Spin-orbit factor in the rate of F + H₂ → HF + H

PROBLEM

Fluorine atoms in an exhaust line are removed by excess hydrogen at T = 300 K and an H₂ partial pressure P = 10 Pa. The masses are mF = 19.0 amu and mH = 1.008 amu. All energies and lengths below are assumed parameters of a model, and the results are the model's.

• The F atom is a ²P term (L = 1, S = 1/2). Its J = 1/2 level lies D = 50 meV above its J = 3/2 level.
• H₂ is a singlet with bond length r₀ = 0.75 Å and vibrational quantum ħω₀ = 550 meV.
• The transition state is linear F–H–H, with F–H distance r₁ = 1.5 Å and H–H distance r₂ = 0.8 Å. It has one bound stretch, ħω₁ = 470 meV, and two bends, each with ħω₂ = 40 meV.
• Without spin-orbit coupling, the transition state is a ²Σ state lying Es = 40 meV above the reactants, zero-point energies included. A ²Π state lies W = 500 meV higher at the same geometry.

Use conventional transition-state theory: ideal gases, reactants in thermal equilibrium (the two F levels included), no recrossing and no tunnelling. Take rotations as classical and rigid, vibrations as harmonic, and both as separable from the electronic motion. Let reaction pass through the lowest electronic doublet alone. Let the spin-orbit operator keep its free-atom form and leave geometry and vibrational quanta unchanged. Omit the reverse reaction.

Find (a) the barrier measured from the ground level of F, (b) the electronic factor in the rate, (c) the rate coefficient and the lifetime of F, (d) the activation energy and the share of the electronic factor in it, and (e) the ratio of the rate to that for D = 0.

SOLUTION

Energies are per molecule, angular momenta are in units of ħ, and kB is Boltzmann's constant. Here kBT = 25.85 meV and x = D/(kBT) = 1.934.

▸ On the weights 4 and 2

Three orbital states times two spin states give six atomic states. The operator that splits them by D in the stated order is

Hso = −(2D/3) L·S, with L·S = [J(J + 1) − L(L + 1) − S(S + 1)]/2.

L·S equals 1/2 for J = 3/2 and −1 for J = 1/2. Four states therefore lie at −D/3 and two at +2D/3, relative to the energy without coupling. Counted from the ground level, the electronic partition function of the atom is

qF = 4 + 2 exp(−x).

▸ On which doublet reacts

Take z along the molecular axis and put the zero of energy at the uncoupled ²Σ state. The six states then obey the Hamiltonian W Lz² + Hso, which conserves Ω = mL + mS, the sum of the orbital and spin projections.

The pair Ω = ±3/2 has the energy W − D/3. For Ω = 1/2, the states (mL, mS) = (0, 1/2) and (1, −1/2) have diagonal elements 0 and W + D/3, and the element between them is −(√2)D/3. The block Ω = −1/2 is the same. The two blocks give two doublets at

ε± = (W + D/3)/2 ± √[(W + D/3)²/4 + 2D²/9].

For separated reactants W = 0. Then ε₋ and W − D/3 both become −D/3, while ε₊ becomes 2D/3. The reactive doublet ε₋ thus correlates with two of the four J = 3/2 states.

At the transition state ε₋ = −1.07 meV. The other doublets lie 484 meV and 519 meV above it, and their combined Boltzmann weight relative to it is 9.2 × 10⁻⁹.

▸ On the zero of the barrier

Since qF is counted from the J = 3/2 level, the barrier must be counted from there too. The coupling lowers the reactants by D/3 and shifts the transition state by ε₋, so the answer to (a) is

E₀ = Es + D/3 + ε₋ = (40 + 16.67 − 1.07) meV = 55.59 meV.

▸ On the 2 in the numerator

Let p be the momentum and m the mass along the reaction coordinate. Integrating the forward flux (p/m) exp[−p²/(2m kBT)] dp/h from p = 0 to ∞ gives kBT/h. The rate coefficient is then

k = (kBT/h) [Q‡/(Q(F) Q(H₂))] exp[−E₀/(kBT)].

Each Q is a partition function per unit volume, counted from the lowest level of its species, and Q‡ omits the reaction coordinate.

By separability each Q contains an electronic factor. This is 2 for the reactive doublet, 1 for the singlet H₂ and qF for the atom. Their quotient answers (b):

f = 2/[4 + 2 exp(−x)] = 2/4.289 = 0.466.

The fraction of atoms in J = 3/2 is 4/qF = 0.933, and f is half of it, because half of the states of that level lead to the reactive doublet.

▸ On the limits 1/2 and 1/3

The derivative df/dx = exp(−x)/[2 + exp(−x)]² is positive, and x falls as T rises, so f falls on heating. As T → 0, four states are populated and two react, which gives f → 1/2. As T → ∞, all six are equally populated and two react, which gives f → 1/3.

▸ On the remaining factors and their units

Translation contributes (2πM kBT/h²)^(3/2) per unit volume for a species of mass M. The quotient of the three such terms is Λ³, where

Λ = h/√(2πμ kBT), μ = 2mH mF/(mF + 2mH).

With μ = 1.82 amu, Λ = 0.747 Å.

A linear rotor contributes 2I kBT/(σħ²), with moment of inertia I and symmetry number σ. The moments are

I₀ = mH r₀²/2 = 0.283 amu Å²,

I‡ = [mF mH r₁² + mF mH (r₁ + r₂)² + mH² r₂²]/(mF + 2mH) = 6.90 amu Å².

With σ = 2 for H₂ and σ = 1 for F–H–H, the rotational quotient is 2I‡/I₀. This 2 counts the two equivalent H atoms and is separate from the 2 of the doublet. Nuclear-spin weights cancel.

Each vibration contributes z(ω) = 1/[1 − exp(−ħω/(kBT))], so the vibrational quotient is Z = z(ω₁) z(ω₂)²/z(ω₀). Collecting the factors answers (c):

k = f (kBT/h) Λ³ (2I‡/I₀) Z exp[−E₀/(kBT)]

= 0.466 × (6.25 × 10¹² s⁻¹) × (4.16 × 10⁻²⁵ cm³) × 48.7 × 1.61 × 0.116

= 1.11 × 10⁻¹¹ cm³ s⁻¹.

The hydrogen density is n = P/(kBT) = 2.41 × 10¹⁵ cm⁻³. With H₂ in excess, d[F]/dt = −kn[F], and the atoms decay exponentially with the lifetime

τ = 1/(kn) = 3.73 × 10⁻⁵ s.

▸ On the sign of the activation-energy term

Define Ea = kBT² d(ln k)/dT, so that each factor of k adds its own term. With dx/dT = −x/T, the factor f adds

ΔEa = −D d(ln f)/dx = −2D exp(−x)/[4 + 2 exp(−x)] = −D/[1 + 2 exp(x)].

The middle form is minus the mean electronic energy of the atom above its ground level. The term is negative because heating moves atoms into J = 1/2, which does not correlate with the reactive doublet. It tends to 0 as T → 0. As T → ∞ it tends to −D/3 and cancels the D/3 in E₀.

The product (kBT/h)Λ³ varies as T^(−1/2) and adds −kBT/2. The rotational quotient is independent of T. With u(ω) = ħω/[exp(ħω/(kBT)) − 1], the vibrations add U = u(ω₁) + 2u(ω₂) − u(ω₀). The answer to (d) is

Ea = E₀ + ΔEa − kBT/2 + U

= (55.59 − 3.37 − 12.93 + 21.63) meV = 60.9 meV.

This is 5.88 kJ/mol, of which the electronic factor supplies −0.325 kJ/mol.

▸ On whether the splitting speeds the reaction

For D = 0 the factor is 1/3 and the barrier is Es. Calling that rate coefficient k°, the answer to (e) is

k/k° = 3f exp[−(D/3 + ε₋)/(kBT)] = 1.40 × 0.547 = 0.765.

The splitting raises the electronic factor above 1/3, but it also raises the barrier, and the net effect in this model is a slower reaction. Pairing f with Es in place of E₀ would overstate k by a factor of 1.83.

In the limit W → ∞, ε₋ vanishes and the ratio becomes

k/k° = 3/[2 exp(x/3) + exp(−2x/3)].

The denominator is a sum of three positive terms, exp(x/3) twice and exp(−2x/3) once, whose product is 1. By the inequality of arithmetic and geometric means it exceeds 3 for x > 0. In this limit the splitting lowers the rate at every finite temperature.

The gain in the electronic factor, 3f, levels off at 3/2 as the splitting grows, while the barrier factor exp[−(D/3 + ε₋)/(kBT)] keeps falling, so their product k/k° drops steadily below 1. The curves show these three quantities against D at T = 300 K and W = 500 meV, with the assumed D = 50 meV marked. The curve for W → ∞ lies a little below the full result, because it lacks the lowering of the transition state by ε₋.

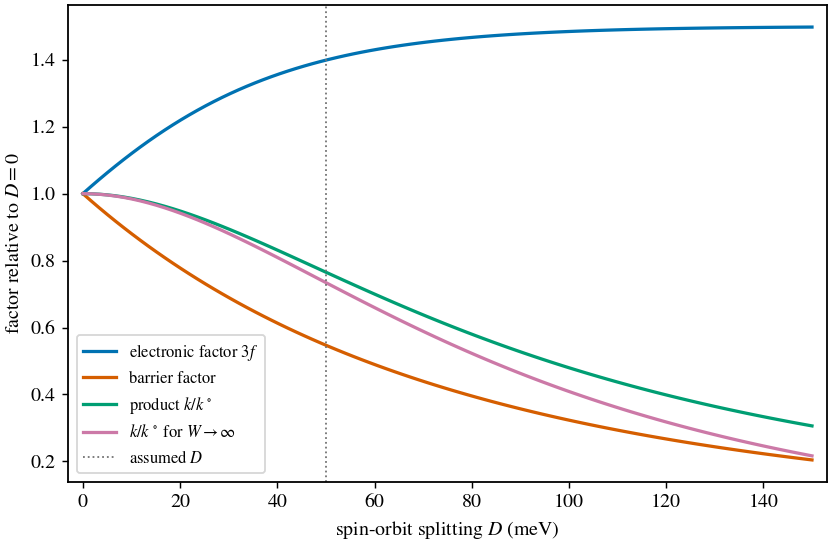

